# Early leakage dose through a masking oxide

An oxide mask of thickness $d$ carries dopant at its outer surface and ends at a perfect sink. While $4Dt\ll d^2$, the dose that has leaked into the sink is, to leading order,

$$Q_{\rm lead}(t)=\frac{8C_0(Dt)^{3/2}}{\sqrt{\pi}\,d^2}\,\exp\!\left(-\frac{d^2}{4Dt}\right).$$

This page obtains the formula from a model with two terms, one source and one image. It then compares the model with the complete slab solution.

## Premises and conventions

- The coordinate $x$ runs from the outer oxide surface, $x=0$, to the interface with the sink, $x=d$.
- $C(x,t)$ is the dopant concentration inside the oxide. It obeys $\partial C/\partial t=D\,\partial^2C/\partial x^2$ with constant $D$ and $d$.
- The oxide is empty at $t=0$.
- From then on the slab problem has $C(0,t)=C_0$. Here $C_0$ is the concentration on the oxide side of the outer surface, so no segregation factor appears.
- The perfect sink means $C(d,t)=0$.
- $Q(t)$ is the number of dopant atoms per unit area that have crossed $x=d$ up to time $t$.

One dimensionless number orders everything:

$$z=\frac{d}{2\sqrt{Dt}},\qquad z^2=\frac{d^2}{4Dt}.$$

Early times are large $z$.

The worked case is a model of antimony in an oxide of 50 nm at a constant 1150 °C. Its diffusivity, 10⁻¹⁶ cm²/s, and its surface concentration, 10²⁰ cm⁻³, are assumed. The doses below are therefore results of the model.

## Why a few sites do not suffice

Put one site halfway through the oxide, at distance $a=d/2$ from both the source and the sink. With the hopping rate $k=D/a^2=4D/d^2$, its concentration $c$ obeys

$$\frac{dc}{dt}=k(C_0-2c),\qquad c=\frac{C_0}{2}\left(1-e^{-2kt}\right).$$

The flux into the sink is $Dc/a=kac$. Integrated over time it gives

$$Q_{\rm site}=\frac{C_0d}{4}\left[kt-\frac{1-e^{-2kt}}{2}\right]\;\to\;\frac{C_0d}{4}(kt)^2\qquad(kt\to0).$$

This is a power of $t$, without the factor $e^{-d^2/(4Dt)}$. At 3600 s the site model leaks 3.99 × 10¹¹ cm⁻², which is 3.8 × 10⁶ times the dose of the two-term model derived below.

More sites do not cure this. Any finite chain with constant rates and a constant source is a linear system with constant coefficients, so its leaked dose has a convergent Taylor series at $t=0$. If the dose is not identically zero, it starts as some power of $t$. The factor $e^{-d^2/(4Dt)}$ falls faster than every power as $t\to0$. The model below is therefore built from solutions of the diffusion equation instead of a finite chain with constant rates.

## The two-term model

A single source term, $C_0\,\mathrm{erfc}[x/(2\sqrt{Dt})]$, solves the diffusion equation but is positive at $x=d$. It violates the sink condition. Subtracting its mirror image about $x=d$ repairs this:

$$C_{\rm pair}(x,t)=C_0\left[\mathrm{erfc}\frac{x}{2\sqrt{Dt}}-\mathrm{erfc}\frac{2d-x}{2\sqrt{Dt}}\right].$$

The pair has these properties:

1. Each term solves the diffusion equation, so the difference does too.
2. For $0<x<d$ both arguments grow without bound as $t\to0$, so the oxide starts empty.
3. At $x=d$ the two terms are equal, so the sink condition holds at all times.
4. At $x=0$ the concentration is $C_0[1-\mathrm{erfc}(2z)]=C_0\,\mathrm{erf}(2z)$, which tends to $C_0$ at early times.

The pair is thus an exact solution of a leakage problem whose surface concentration is $C_0\,\mathrm{erf}(2z)$.

**Flux.** At $x=d$ the source and the image contribute equal slopes. The flux into the sink is twice that of the source term alone:

$$J_{\rm pair}(t)=-D\left.\frac{\partial C_{\rm pair}}{\partial x}\right|_{x=d}=2C_0\sqrt{\frac{D}{\pi t}}\;e^{-d^2/(4Dt)}.$$

**Dose.** Define the integrated complementary error function

$$\mathrm{ierfc}(z)=\int_z^\infty\mathrm{erfc}(p)\,dp=\frac{e^{-z^2}}{\sqrt{\pi}}-z\,\mathrm{erfc}(z).$$

The leaked dose is then

$$Q_{\rm pair}(t)=4C_0\sqrt{Dt}\;\mathrm{ierfc}(z).$$

To check this, use $dz/dt=-z/(2t)$ and $\mathrm{ierfc}'(z)=-\mathrm{erfc}(z)$:

$$\frac{dQ_{\rm pair}}{dt}=2C_0\sqrt{\frac{D}{t}}\,\bigl[\mathrm{ierfc}(z)+z\,\mathrm{erfc}(z)\bigr]=2C_0\sqrt{\frac{D}{\pi t}}\,e^{-z^2}=J_{\rm pair}.$$

Since $Q_{\rm pair}\to0$ as $t\to0$, no integration constant is left over.

## The leading term, with bounds

Integration by parts turns the definition of ierfc into

$$\mathrm{ierfc}(z)=\frac{2}{\sqrt{\pi}}\int_z^\infty(p-z)\,e^{-p^2}dp.$$

Substitute $p=z+v/(2z)$. Then $(p-z)\,dp=v\,dv/(4z^2)$ and $p^2=z^2+v+v^2/(4z^2)$, so

$$\mathrm{ierfc}(z)=\frac{e^{-z^2}}{2\sqrt{\pi}\,z^2}\,r(z),\qquad r(z)=\int_0^\infty v\,e^{-v}\,e^{-v^2/(4z^2)}\,dv.$$

Insert this in the dose and use $1/z^2=4Dt/d^2$:

$$Q_{\rm pair}(t)=\frac{8C_0(Dt)^{3/2}}{\sqrt{\pi}\,d^2}\,e^{-d^2/(4Dt)}\;r(z)=Q_{\rm lead}(t)\,r(z).$$

The prefactor is the stated result, and $r(z)$ carries all the corrections within the model. For $w>0$, $1-w<e^{-w}<1$. With $\int_0^\infty v\,e^{-v}dv=1$ and $\int_0^\infty v^3e^{-v}dv=6$ this gives

$$1-\frac{6Dt}{d^2}<r(z)<1.$$

Hence $r\to1$ as $Dt/d^2\to0$, and the leading formula lies above the model dose at every finite time.

The power $t^{3/2}$ can be read from the flux. The flux carries $t^{-1/2}$. Its exponential changes by a factor $e$ over a time of about $4Dt^2/d^2$ before $t$, and this window supplies the remaining $t^2$.

## Comparison with the complete slab

The slab problem requires $C(0,t)=C_0$ at all times. Adding further pairs achieves it:

$$C(x,t)=C_0\sum_{m=0}^{\infty}\left[\mathrm{erfc}\frac{2md+x}{2\sqrt{Dt}}-\mathrm{erfc}\frac{2(m+1)d-x}{2\sqrt{Dt}}\right].$$

At $x=d$ each pair cancels. At $x=0$ the sum telescopes to $\mathrm{erfc}(0)=1$. The two-term model is the pair $m=0$. The same time integration, pair by pair, gives the slab dose

$$Q(t)=4C_0\sqrt{Dt}\sum_{m=0}^{\infty}\mathrm{ierfc}\bigl((2m+1)z\bigr).$$

All terms are positive, so $Q>Q_{\rm pair}$. To bound the excess, write

$$\mathrm{ierfc}(y)=\frac{2}{\sqrt{\pi}}\,e^{-y^2}\int_0^\infty u\,e^{-u^2-2yu}\,du.$$

The integral decreases as $y$ grows. Term $m$ divided by term 0 is therefore smaller than $e^{-[(2m+1)^2-1]z^2}=e^{-4m(m+1)z^2}$, which is at most $e^{-8mz^2}$ for $m\ge1$. Summing the geometric series gives

$$0<\frac{Q}{Q_{\rm pair}}-1<\frac{1}{e^{8z^2}-1}.$$

Together with the bounds on $r$, this proves $Q/Q_{\rm lead}\to1$ as $4Dt/d^2\to0$. The general statement and the two-term model share the same leading term, prefactor included.

At early times the slab dose climbs far more steeply than the dose of the one-site model. Both are plotted against time together with the leading formula, for $d=$ 50 nm, $D=$ 10⁻¹⁶ cm²/s and $C_0=$ 10²⁰ cm⁻³, with the slab sum taken through $m=4$. The leading formula stays close to the slab dose at the early end and separates upward from it at the late end.

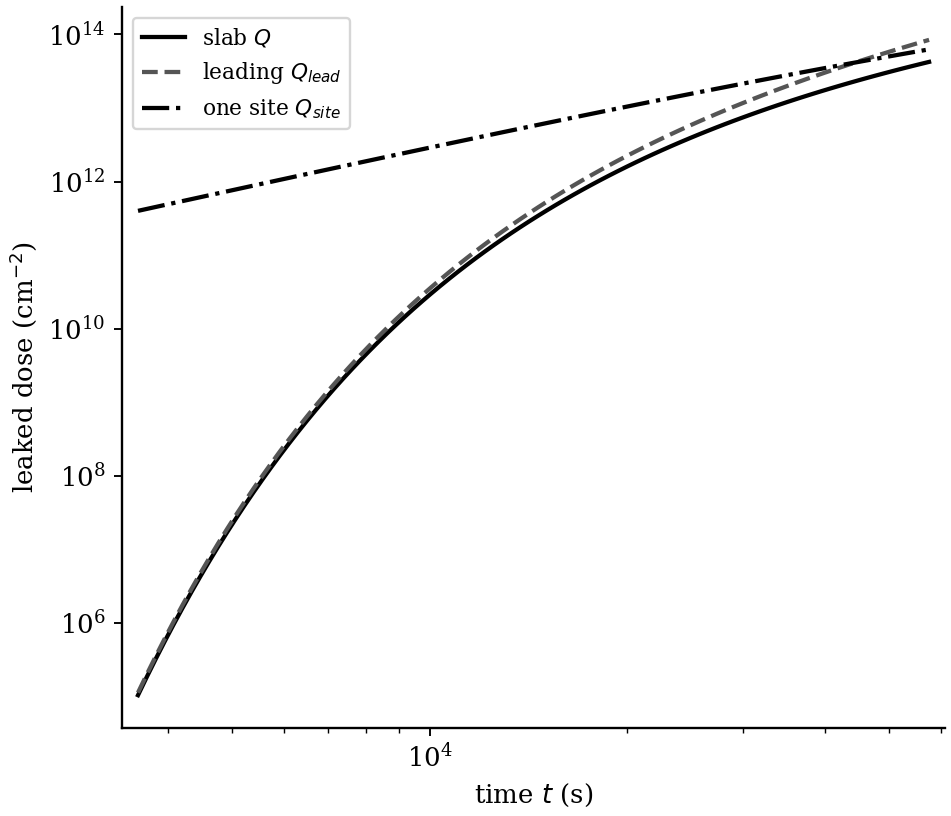

## Numbers

The slab doses are summed through $m=4$. Doses are in cm⁻².

| $t$ (s) | $z^2=d^2/(4Dt)$ | slab $Q$ | two-term $Q_{\rm pair}$ | leading $Q_{\rm lead}$ | $Q_{\rm lead}/Q$ |
|---|---|---|---|---|---|
| 3600 | 17.4 | 1.04 × 10⁵ | 1.04 × 10⁵ | 1.13 × 10⁵ | 1.08 |
| 7200 | 8.68 | 1.62 × 10⁹ | 1.62 × 10⁹ | 1.87 × 10⁹ | 1.16 |
| 14400 | 4.34 | 3.13 × 10¹¹ | 3.13 × 10¹¹ | 4.07 × 10¹¹ | 1.30 |
| 57600 | 1.09 | 4.23 × 10¹³ | 4.23 × 10¹³ | 8.43 × 10¹³ | 1.99 |

Two separate approximations can be read from the table.

- **Dropping the further pairs.** At 57600 s the slab dose exceeds the two-term dose by the fraction 3.3 × 10⁻⁵, below its bound of 1.7 × 10⁻⁴. The bound falls as $z$ grows, so it is smaller in the other rows.
- **Setting $r=1$.** At 3600 s this raises the dose by 8.22 percent. In the last row $4Dt/d^2$ is 0.922, so the premise $4Dt\ll d^2$ is not met, and the leading formula gives 1.99 times the slab dose.

## Time to a set leakage limit

Define breakthrough as the time at which the leaked dose reaches a limit $Q_*$. In terms of $y=z^2$ the leading formula reads

$$Q_{\rm lead}=\frac{C_0d}{\sqrt{\pi}}\,y^{-3/2}e^{-y}.$$

Set this equal to $Q_*$ and let $A=C_0d/(\sqrt{\pi}\,Q_*)$. Then $y^{3/2}e^{y}=A$. Raising both sides to the power $2/3$ and multiplying by $2/3$ gives

$$\frac{2y}{3}\,e^{2y/3}=\frac23A^{2/3}.$$

The Lambert function $W$, defined by $W(s)e^{W(s)}=s$ and taken on its positive branch, solves this:

$$y_*=\frac32\,W\!\left(\frac23A^{2/3}\right),\qquad t_*=\frac{d^2}{4Dy_*}.$$

For a limit of 10¹⁰ cm⁻² the model gives $y_*=$ 7.27 and $t_*=$ 8595 s. The two-term dose reaches the limit later, at 8769 s, because $Q_{\rm pair}<Q_{\rm lead}$. The slab dose at $t_*$ is 8.43 × 10⁹ cm⁻², still below the limit. The leading formula thus errs on the safe side in this case.

## Sensitivity to the inputs

Logarithmic derivatives of the leading formula show how errors in the inputs enter:

$$\frac{\partial\ln Q_{\rm lead}}{\partial\ln D}=\frac32+z^2,\qquad\frac{\partial\ln Q_{\rm lead}}{\partial\ln d}=-2-2z^2,\qquad\frac{\partial\ln Q_{\rm lead}}{\partial\ln C_0}=1.$$

At 3600 s the first two are 18.9 and −36.7. A small relative error in the assumed diffusivity is multiplied by the first number in the dose, and a small relative error in thickness by the second. An error in $C_0$ passes through unmagnified.